# Why do tunnelling traps give a 1/t relaxation current, and how much of it reaches the wire?

I am modelling dielectric relaxation in a DRAM cell capacitor. The ZrO₂ film has a thickness $d$ of 6 nm and contains 1.0 × 10¹⁸ active traps per cm³. The traps have been filled with electrons and the plates are then shorted. The electrons tunnel back to one electrode with a time constant $\tau_0e^{2\kappa x}$ that grows with the depth $x$ of the trap. Each trap decays exponentially, so how does the sum turn into an inverse power of time?

I am also unsure about the bookkeeping. A returning electron carries a full elementary charge across the interface, but it does not cross the film. Does an ammeter in the wire register the full charge, the fraction $x/d$, or the fraction $1-x/d$? I would like a derivation that gives the prefactor, the range of times in which the law holds, and the voltage that builds up if the capacitor is left floating.

---

## Answer

The wire carries the fraction $x/d$ of each released charge. Traps of density $N$ empty behind a front at depth $x_f=\ln(t/\tau_0)/(2\kappa)$, and the moving front releases charge at the rate $qN/(2\kappa t)$ per unit area. The external current density is this rate multiplied by $x_f/d$. Resolving the finite width of the front adds Euler's constant to the logarithm, which gives the final result, Eq. (15).

### 1. Premises and conventions

Units are SI, and $q>0$ is the elementary charge. Charges, currents and capacitances are taken per unit electrode area.

1. **Capacitor.** A planar film fills $0<x<d$ between two ideal metal electrodes of infinite lateral extent. The *near* electrode is at $x=0$ and the *far* electrode at $x=d$. The film has a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that responds instantaneously. It conducts no current apart from the trap current described below.
2. **Traps.** The active traps have a uniform number density $N$ and a common energy level. An empty trap is neutral and a filled trap carries the charge $-q$. The traps are independent, and $f(x,t)$ is the probability that a trap at depth $x$ is filled. All charges and currents are averages over trap positions and emission times.
3. **Release.** A filled trap loses its electron by elastic tunnelling to the near electrode, to which it is weakly coupled. The trap level faces a continuum of empty states there, so there is no recapture. Electrons neither hop between traps nor pass to the far electrode.
4. **Barrier.** Tunnelling is one-dimensional, with effective mass $m^*$, through a rectangular barrier whose top lies $E_b$ above the trap level. The barrier and the prefactor of the tunnelling rate are independent of depth, of the trapped charge and of the voltage.
5. **Initial state and circuit.** Every active trap is filled at $t=0$. For $t>0$ the circuit holds the voltage $V=\phi(d)-\phi(0)$ constant, where $\phi$ is the electrostatic potential. A short circuit is the case $V=0$.

The external current density $J$ is counted positive when conventional current flows through the wire from the far electrode to the near one. This is the direction in which a capacitor charged to $V>0$ discharges.

Section 7 replaces the fixed voltage by an open circuit. Section 8 replaces the complete initial filling by a finite filling time and admits tunnelling to the far electrode.

### 2. The emptying front

Measure energy from the trap level, and let $\xi$ be the distance from the trap towards the electrode. Inside the barrier the Schrödinger equation reads

$$-\frac{\hbar^2}{2m^*}\frac{d^2\psi}{d\xi^2}+E_b\psi=0 .$$

The solution that decays away from the trap is $\psi\propto e^{-\kappa\xi}$, with

$$\kappa=\frac{\sqrt{2m^*E_b}}{\hbar}. \tag{1}$$

For a trap at depth $x$, the amplitude at the electrode, and with it the tunnelling matrix element, is proportional to $e^{-\kappa x}$. Weak coupling to a continuum is the condition for Fermi's golden rule, which gives a constant rate proportional to the square of that matrix element. Collecting the depth-independent factors in a time $\tau_0$, the lifetime of a filled trap is

$$\tau(x)=\tau_0e^{2\kappa x}. \tag{2}$$

Thus $\kappa$ is the decay constant of the amplitude and $2\kappa$ that of the probability. I will use the abbreviations

$$L=2\kappa d,\qquad \tau_d=\tau(d)=\tau_0e^{L}.$$

With no recapture and no hopping, the occupation obeys $\partial f/\partial t=-f/\tau(x)$ separately at each depth. Starting from $f=1$, the solution is

$$f(x,t)=e^{-t/\tau(x)}. \tag{3}$$

Define the front position $x_f$ as the depth at which the lifetime equals the elapsed time, $\tau(x_f)=t$. Equation (2) gives

$$x_f(t)=\frac{1}{2\kappa}\ln\frac{t}{\tau_0},\qquad \frac{dx_f}{dt}=\frac{1}{2\kappa t}. \tag{4}$$

Since $t/\tau(x)=e^{-2\kappa(x-x_f)}$, the occupation can be rewritten as

$$f(x,t)=\exp\left[-e^{-2\kappa(x-x_f)}\right].$$

Depth and time enter through the single combination $x-x_f$, so the profile moves into the film without changing shape. It equals $1/e$ at the front, tends to 0 on the electrode side and tends to 1 on the deep side. The transition takes place over a length of order $1/(2\kappa)$.

The front lies inside the film for $\tau_0<t<\tau_d$. By Eq. (4) it advances the same distance, $\ln 10/(2\kappa)$, in each decade of time. Because the density is uniform, each decade empties the same number of traps, while the duration of a decade grows in proportion to $t$. The release rate therefore falls as $1/t$.

### 3. The charge that passes through the wire

Place a single sheet of charge $\sigma$ at depth $x$. Let $F_-$ and $F_+$ be the $x$ components of the electric field on its near and far sides. Gauss's law at the sheet and the prescribed voltage give two conditions:

$$\varepsilon(F_+-F_-)=\sigma,\qquad F_-x+F_+(d-x)=-V .$$

Substituting $F_+=F_-+\sigma/\varepsilon$ into the second condition and solving gives

$$F_-=-\frac{V}{d}-\frac{\sigma}{\varepsilon}\left(1-\frac{x}{d}\right),\qquad F_+=-\frac{V}{d}+\frac{\sigma}{\varepsilon}\,\frac{x}{d}.$$

The field vanishes inside the metals. By Gauss's law their surface charges are then $Q_0=\varepsilon F_-$ on the near electrode and $Q_d=-\varepsilon F_+$ on the far one. With $C=\varepsilon/d$,

$$Q_0=-CV-\sigma\left(1-\frac{x}{d}\right),\qquad Q_d=CV-\sigma\frac{x}{d}. \tag{5}$$

These satisfy $Q_0+Q_d+\sigma=0$, so the capacitor as a whole is neutral.

The traps in a slice $dx$ form a sheet with $\sigma=-qNf\,dx$. The electrostatic problem is linear, so the contributions of the slices add:

$$Q_0=-CV+qN\int_0^d\left(1-\frac{x}{d}\right)f\,dx, \tag{6}$$

$$Q_d=CV+qN\int_0^d\frac{x}{d}\,f\,dx. \tag{7}$$

By premise 3 no electron tunnels to the far electrode, so any change of $Q_d$ has to come through the wire. With the chosen sign, $J=-dQ_d/dt$. At constant $V$, Eqs. (3) and (7) give

$$J(t)=qN\int_0^d\frac{x}{d}\,\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx. \tag{8}$$

The integrand is positive and decreases with time at every depth. Hence $J$ is positive and decreasing.

The same current must follow from the charge balance of the near electrode. This electrode receives tunnelling electrons, whose charge arrives at a rate of magnitude

$$J_T(t)=qN\int_0^d\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx. \tag{9}$$

It also receives the current $J$ from the wire, so $dQ_0/dt=J-J_T$. Differentiating Eq. (6) and solving for $J$ gives

$$J=J_T-qN\int_0^d\left(1-\frac{x}{d}\right)\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx,$$

which is Eq. (8) again, because $1-(1-x/d)=x/d$.

This identifies all three weights in the question. With the plates shorted, an electron at depth $x$ induces $q(1-x/d)$ on the near electrode and $qx/d$ on the far one. When it tunnels out, the full charge $-q$ crosses the interface. The fraction $1-x/d$ of it cancels the induced charge already on the near electrode. The remaining fraction $x/d$ is cancelled by the charge from the far electrode, and this is what passes through the ammeter. In particular, the signal from a trap vanishes as its depth goes to zero.

### 4. The current of a sharp front

As a first evaluation, replace the profile by a step, with $f=0$ for $x<x_f$ and $f=1$ for $x>x_f$. In a time $dt$ the step sweeps over $N\,dx_f$ traps per unit area, all at the depth $x_f$. Equation (4) then gives $J_T\approx qN/(2\kappa t)$, and the weight $x_f/d$ gives

$$J\approx\frac{qN}{2\kappa t}\,\frac{x_f}{d}=\frac{qN}{4\kappa^2d}\,\frac{\ln(t/\tau_0)}{t}. \tag{10}$$

The factor $1/t$ is the slowing of the front. The logarithm appears because electrons released later come from greater depths and so drive more charge through the wire. To find the error made by the step, we now evaluate Eq. (8) with the full profile.

### 5. The current with the full profile

Introduce the dimensionless quantities

$$u=\frac{t}{\tau(x)},\qquad s=\frac{t}{\tau_0},\qquad b=\frac{t}{\tau_d}=se^{-L}.$$

At fixed $t$, the variable $u$ falls from $s$ at $x=0$ to $b$ at $x=d$. From Eq. (2),

$$x=\frac{1}{2\kappa}\ln\frac{s}{u},\qquad dx=-\frac{du}{2\kappa u},\qquad \frac{e^{-t/\tau}}{\tau}=\frac{u\,e^{-u}}{t}.$$

The factors of $u$ cancel in the product of the last two expressions, and the minus sign reverses the limits. Equation (9) becomes

$$J_T=\frac{qN}{2\kappa t}\int_b^s e^{-u}\,du=\frac{qN}{2\kappa t}\left(e^{-b}-e^{-s}\right), \tag{11}$$

and Eq. (8) becomes

$$J=\frac{qN}{4\kappa^2d\,t}\int_b^s\ln\frac{s}{u}\;e^{-u}\,du .$$

Integrate by parts, taking $1-e^{-u}$ as the antiderivative of $e^{-u}$. The boundary term vanishes at $u=s$, and at $u=b$ the logarithm equals $L$. Therefore

$$\int_b^s\ln\frac{s}{u}\;e^{-u}\,du=-L\left(1-e^{-b}\right)+\int_b^s\frac{1-e^{-u}}{u}\,du .$$

The remaining integral is expressed through the standard identity

$$\operatorname{Ein}(z)\equiv\int_0^z\frac{1-e^{-u}}{u}\,du=\ln z+\gamma+E_1(z),$$

valid for $z>0$. Here $E_1(z)=\int_z^\infty e^{-u}\,du/u$ is the exponential integral, and $\gamma$ ≈ 0.5772 is Euler's constant. The current at any $t>0$ is thus

$$J=\frac{qN}{4\kappa^2d\,t}\left[\operatorname{Ein}(s)-\operatorname{Ein}(b)-L\left(1-e^{-b}\right)\right]. \tag{12}$$

To extract the inverse-time law, write the bracket as $\ln s+\gamma+R$, where

$$R=E_1(s)-\operatorname{Ein}(b)-L\left(1-e^{-b}\right). \tag{13}$$

Each term of $R$ has a simple bound. Replacing $1/u$ by $1/s$ in the integral for $E_1(s)$ gives $0<E_1(s)<e^{-s}/s$. The inequality $1-e^{-u}<u$ gives both $\operatorname{Ein}(b)<b$ and $L(1-e^{-b})<Lb$, and these two terms are positive. Together,

$$-(1+L)\,b<R<\frac{e^{-s}}{s}. \tag{14}$$

The upper bound is small when $t\gg\tau_0$, and the lower one is small in magnitude when $t\ll\tau_d/(1+L)$. Dropping $R$ between these limits gives the result:

$$\boxed{\,J(t)=\frac{qN}{2\kappa t}\,\frac{\bar x(t)}{d}=\frac{qN}{4\kappa^2d}\,\frac{\ln(t/\tau_0)+\gamma}{t}\,} \tag{15}$$

with

$$\bar x(t)=x_f(t)+\frac{\gamma}{2\kappa}.$$

It holds under premises 1 to 5 in the window

$$\tau_0\ll t\ll\frac{\tau_d}{1+L}. \tag{16}$$

In this window $e^{-b}\to1$ and $e^{-s}\to0$, so Eq. (11) reduces to $J_T=qN/(2\kappa t)$ and $J/J_T=\bar x/d$. Comparing Eqs. (8) and (9) shows that $\bar x$ is the mean depth of the traps that are emitting at time $t$.

The same substitution gives the spread of these depths. The emitting traps are distributed with the weight $e^{-u}\,du$ and lie at $x=x_f-(\ln u)/(2\kappa)$. In the window the limits of $u$ extend to 0 and $\infty$, where

$$\int_0^\infty e^{-u}\ln u\,du=-\gamma,\qquad \int_0^\infty e^{-u}(\ln u+\gamma)^2\,du=\frac{\pi^2}{6}.$$

The first integral reproduces the shift $\gamma/(2\kappa)$ of the mean. The second gives the standard deviation of the emitting depths,

$$w=\frac{\pi}{2\sqrt6\,\kappa},$$

which is independent of time. The sharp front of Eq. (10) therefore has the right release rate, but it places the emission too close to the electrode. It falls short of Eq. (15) by the fraction $\gamma/(\ln s+\gamma)$.

### 6. Limits and time dependence

**The initial current is finite.** As $t\to0$, both $s$ and $b$ go to zero and $\operatorname{Ein}(z)\to z$. The bracket in Eq. (12) tends to $s-(1+L)b$, so

$$J(0)=\frac{qN}{4\kappa^2d\,\tau_0}\left[1-(1+L)e^{-L}\right].$$

The growth of Eq. (15) towards short times is cut off because no trap has a lifetime below $\tau_0$.

**The total charge is finite.** The time integral of $e^{-t/\tau}/\tau$ from 0 to $\infty$ is 1 at every depth, so Eq. (8) gives

$$\int_0^\infty J\,dt=qN\int_0^d\frac{x}{d}\,dx=\frac{qNd}{2}.$$

This is half of the stored charge $qNd$, since the mean of $x/d$ over the film is $1/2$.

**The local exponent is below one.** Differentiating Eq. (13) gives

$$t\frac{dR}{dt}=-e^{-s}-\left(1-e^{-b}\right)-Lb\,e^{-b}.$$

Its magnitude is less than $e^{-s}+(1+L)b$, so $R$ may also be dropped from the derivative of $J$ in the window (16). Equation (15) then gives

$$n(t)\equiv-\frac{d\ln J}{d\ln t}=1-\frac{1}{\ln(t/\tau_0)+\gamma}. \tag{17}$$

The tunnelling current $J_T$ has exponent 1, whereas the external current has a local exponent that approaches 1 from below as the front advances.

**The product $tJ$ is linear in $\ln t$.** By Eq. (15) the line has slope $qN/(4\kappa^2d)$ and extrapolates to zero at $t=\tau_0e^{-\gamma}$. For a known thickness, a transient within the window therefore determines $\tau_0$ and the ratio $N/\kappa^2$. Finding $N$ from it requires a separate value of $\kappa$.

### 7. The voltage on a floating capacitor

Since $d\bar x/dt=1/(2\kappa t)$, Eq. (15) is a total derivative:

$$J=\frac{qN}{d}\,\bar x\,\frac{d\bar x}{dt}=\frac{d}{dt}\left(\frac{qN\bar x^2}{2d}\right).$$

The charge through the wire between two times $t_1$ and $t_2$ in the window is consequently

$$\Delta Q=\frac{qN}{2d}\left[\bar x(t_2)^2-\bar x(t_1)^2\right]. \tag{18}$$

Now keep the capacitor shorted until $t_1$ and then disconnect it. From then on the far electrode exchanges charge with neither the wire nor the traps, so $Q_d$ is constant. By premise 4 the voltage does not alter the rates, so $f$ is still given by Eq. (3). Equating the values of Eq. (7) at $t_1$ and $t_2$, with $V(t_1)=0$, gives

$$CV(t_2)=qN\int_0^d\frac{x}{d}\left[f(x,t_1)-f(x,t_2)\right]dx .$$

The right side is the time integral of Eq. (8) from $t_1$ to $t_2$, which is $\Delta Q$. Dividing by $C=\varepsilon/d$,

$$V(t_2)=\frac{qN}{2\varepsilon}\left[\bar x(t_2)^2-\bar x(t_1)^2\right]. \tag{19}$$

The voltage is positive: the electrode that collects the electrons becomes the negative plate. It grows as a quadratic function of $\ln t_2$. The thickness has cancelled, because the weight $x/d$ and the capacitance both scale as $1/d$. In a cell whose storage node floats with no other capacitance or leakage, Eq. (19) is the drift of a stored zero.

### 8. Finite filling time and the second electrode

**Filling for a time $t_c$.** Suppose the traps start empty and are filled from the near electrode during a charging interval $t_c$. As an added premise, let capture have the same time constant $\tau(x)$ as release, with no emission during charging. Then $\partial f/\partial t=(1-f)/\tau$ during that interval, and the release starts from

$$f_0(x)=1-e^{-t_c/\tau(x)}.$$

The later occupation is $f_0e^{-t/\tau}=e^{-t/\tau}-e^{-(t+t_c)/\tau}$. This is the difference of two profiles of the form (3). The current is linear in $f$, so it becomes

$$J_c(t)=J(t)-J(t+t_c), \tag{20}$$

where $J$ is the function in Eq. (12).

Because $J$ decreases, the subtracted term is less than $J(t_c)$. With $t$ and $t_c$ in the window, Eq. (15) therefore survives for $t\ll t_c$. For $t\gg t_c$, still in the window, expanding Eq. (20) to first order in $t_c$ gives

$$J_c\approx-t_c\frac{dJ}{dt}=\frac{qN\,t_c}{4\kappa^2d}\,\frac{\ln(t/\tau_0)+\gamma-1}{t^2}.$$

The inverse-time law thus ends when the emptying front reaches the depth to which the traps were filled.

**Release to both electrodes.** Now let the far electrode accept electrons too, with the same $\tau_0$ and $\kappa$. The rates to the near and far electrodes are $r=1/\tau(x)$ and $\tilde r=1/\tau(d-x)$, and the occupation is $f=f_0e^{-(r+\tilde r)t}$.

Call the external current $J_2$. The charge balance of the far electrode gains a tunnelling term:

$$\frac{dQ_d}{dt}=-J_2-qN\int_0^d\tilde r f\,dx .$$

Inserting Eq. (7) at constant $V$ gives

$$J_2=qN\int_0^d\left[\frac{x}{d}\,r-\left(1-\frac{x}{d}\right)\tilde r\right]f_0\,e^{-(r+\tilde r)t}\,dx. \tag{21}$$

An electron that leaves for the far electrode has the weight $1-x/d$ and the opposite sign. For either destination, the magnitude of the weight is the distance travelled divided by $d$.

Under the reflection $x\to d-x$ the two rates exchange places, so the square bracket changes sign while the exponential stays the same. If $f_0$ is symmetric about the midplane, the integral vanishes. A uniformly filled film between two equivalent electrodes therefore gives no external current. A net current needs an asymmetry, either in the access to the electrodes, as in premise 3, or in the filling.

For the one-sided filling $f_0=1-e^{-rt_c}$, the effect of the far electrode can be bounded. Setting $\tilde r=0$ in Eq. (21) gives $J_c$, and the difference is

$$J_c-J_2=qN\int_0^d f_0\,e^{-rt}\left[\frac{x}{d}\,r\left(1-e^{-\tilde rt}\right)+\left(1-\frac{x}{d}\right)\tilde r\,e^{-\tilde rt}\right]dx .$$

Both terms are non-negative. Using $1-e^{-\tilde rt}\le\tilde rt$ and $rt\,e^{-rt}\le1$, the integrand is at most $f_0\tilde r$. Furthermore $f_0\le rt_c$, and the product $r\tilde r=1/(\tau_0\tau_d)$ is independent of depth. Hence

$$0\le J_c-J_2\le\frac{qNd\,t_c}{\tau_0\tau_d}.$$

Combining this with Eq. (20) bounds the two changes together:

$$0\le J(t)-J_2(t)\le J(t_c)+\frac{qNd\,t_c}{\tau_0\tau_d}. \tag{22}$$

Equation (15) thus also describes a film filled from one side between two equivalent electrodes, at those times in the window for which the right side of Eq. (22) is small compared with $J(t)$.

### 9. Numerical illustration

Take the film in the question, with $d$ = 6 nm and $N$ = 1.0 × 10¹⁸ cm⁻³. The remaining parameters are assumed round values:

- barrier height $E_b$ = 2 eV;
- tunnelling mass $m^*$ = 0.5 electron masses;
- time prefactor $\tau_0$ = 0.1 ns;
- relative permittivity $\varepsilon_r$ = 30.

The results below belong to this model of the film and are not measured properties of ZrO₂.

Equation (1) gives $\kappa$ = 5.12 nm⁻¹, so $L$ = 61.5 and $\tau_d$ = 5.0 × 10¹⁶ s. The front advances 0.225 nm per decade of time, and the emitting depths have a standard deviation $w$ = 0.125 nm. The prefactor in Eq. (15) is $qN/(4\kappa^2d)$ = 2.54 × 10⁻¹¹ C/cm².

The trapped charge, whose effect on the barrier premise 4 leaves out, can be compared with $E_b$. For a filled film between shorted plates, Poisson's equation gives an electron potential energy $q^2Nx(d-x)/(2\varepsilon)$. Its maximum is $q^2Nd^2/(8\varepsilon)$ = 2.7 meV, which is 0.14 % of the barrier height.

Equations (4), (11), (15) and (17) give the following transient.

| $t$ (s) | $x_f$ (nm) | $\bar x/d$ | $J_T$ (A/cm²) | $J$ (A/cm²) | $n$ |
|---|---|---|---|---|---|
| 1 × 10⁻⁷ | 0.674 | 0.122 | 0.0156 | 0.00190 | 0.866 |
| 1 × 10⁻⁵ | 1.12 | 0.197 | 1.56 × 10⁻⁴ | 3.08 × 10⁻⁵ | 0.917 |
| 0.001 | 1.57 | 0.272 | 1.56 × 10⁻⁶ | 4.25 × 10⁻⁷ | 0.940 |
| 0.1 | 2.02 | 0.346 | 1.56 × 10⁻⁸ | 5.42 × 10⁻⁹ | 0.953 |

At all four times, Eq. (14) limits $|R|$ to 1.2 × 10⁻¹⁶, so they lie inside the window. The wire carries 12.2 % of the tunnelling current in the first row and 34.6 % in the last. The sharp-front formula (10) is low by 7.7 % in the first row and by 2.7 % in the last.

Suppose instead that the film is filled from one side for $t_c$ = 100 s and that both electrodes accept electrons. The two terms on the right of Eq. (22) are then 7.2 × 10⁻¹² A/cm² and 1.9 × 10⁻¹² A/cm². Their sum is 0.17 % of the smallest $J$ in the table, which bounds the relative change of every entry in that column.

A long straight rise marks the range of the inverse-time law when $tJ$ is plotted against $\ln t$ for this film, with release to the near electrode only. For complete filling, the full current of Eq. (12) follows the line of Eq. (15) from a few $\tau_0$ to about $\tau_d/(1+L)$ = 8 × 10¹⁴ s, and then collapses as the front reaches the far electrode. After filling for only $t_c$ = 100 s, the current of Eq. (20) follows the same line but falls away as $t$ approaches $t_c$.

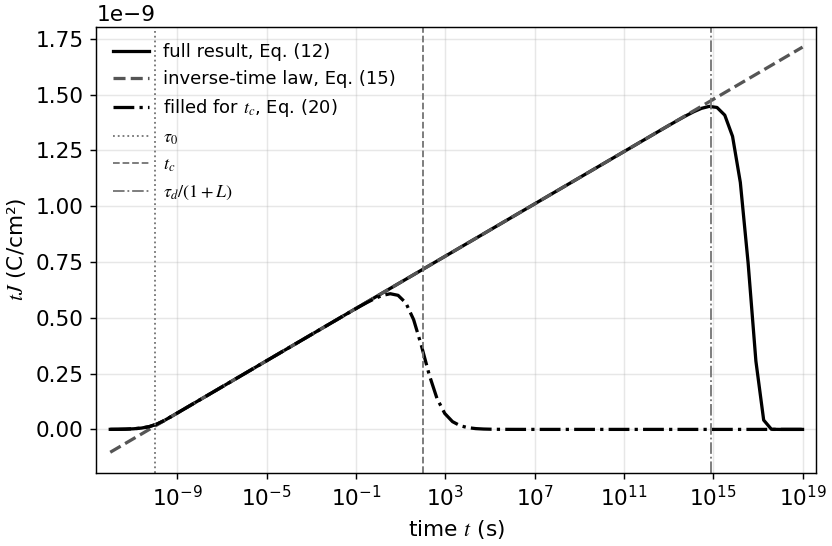

Finally, return to the filled film of premises 1 to 5. Short it for $t_1$ = 10 ns and let it float until $t_2$ = 64 ms. In this interval the mean emitting depth moves from 0.506 nm to 2.04 nm. By Eq. (18), a closed circuit would have passed 5.19 × 10⁻⁹ C/cm². By Eq. (19), the floating capacitor instead develops a voltage of **1.17 mV**.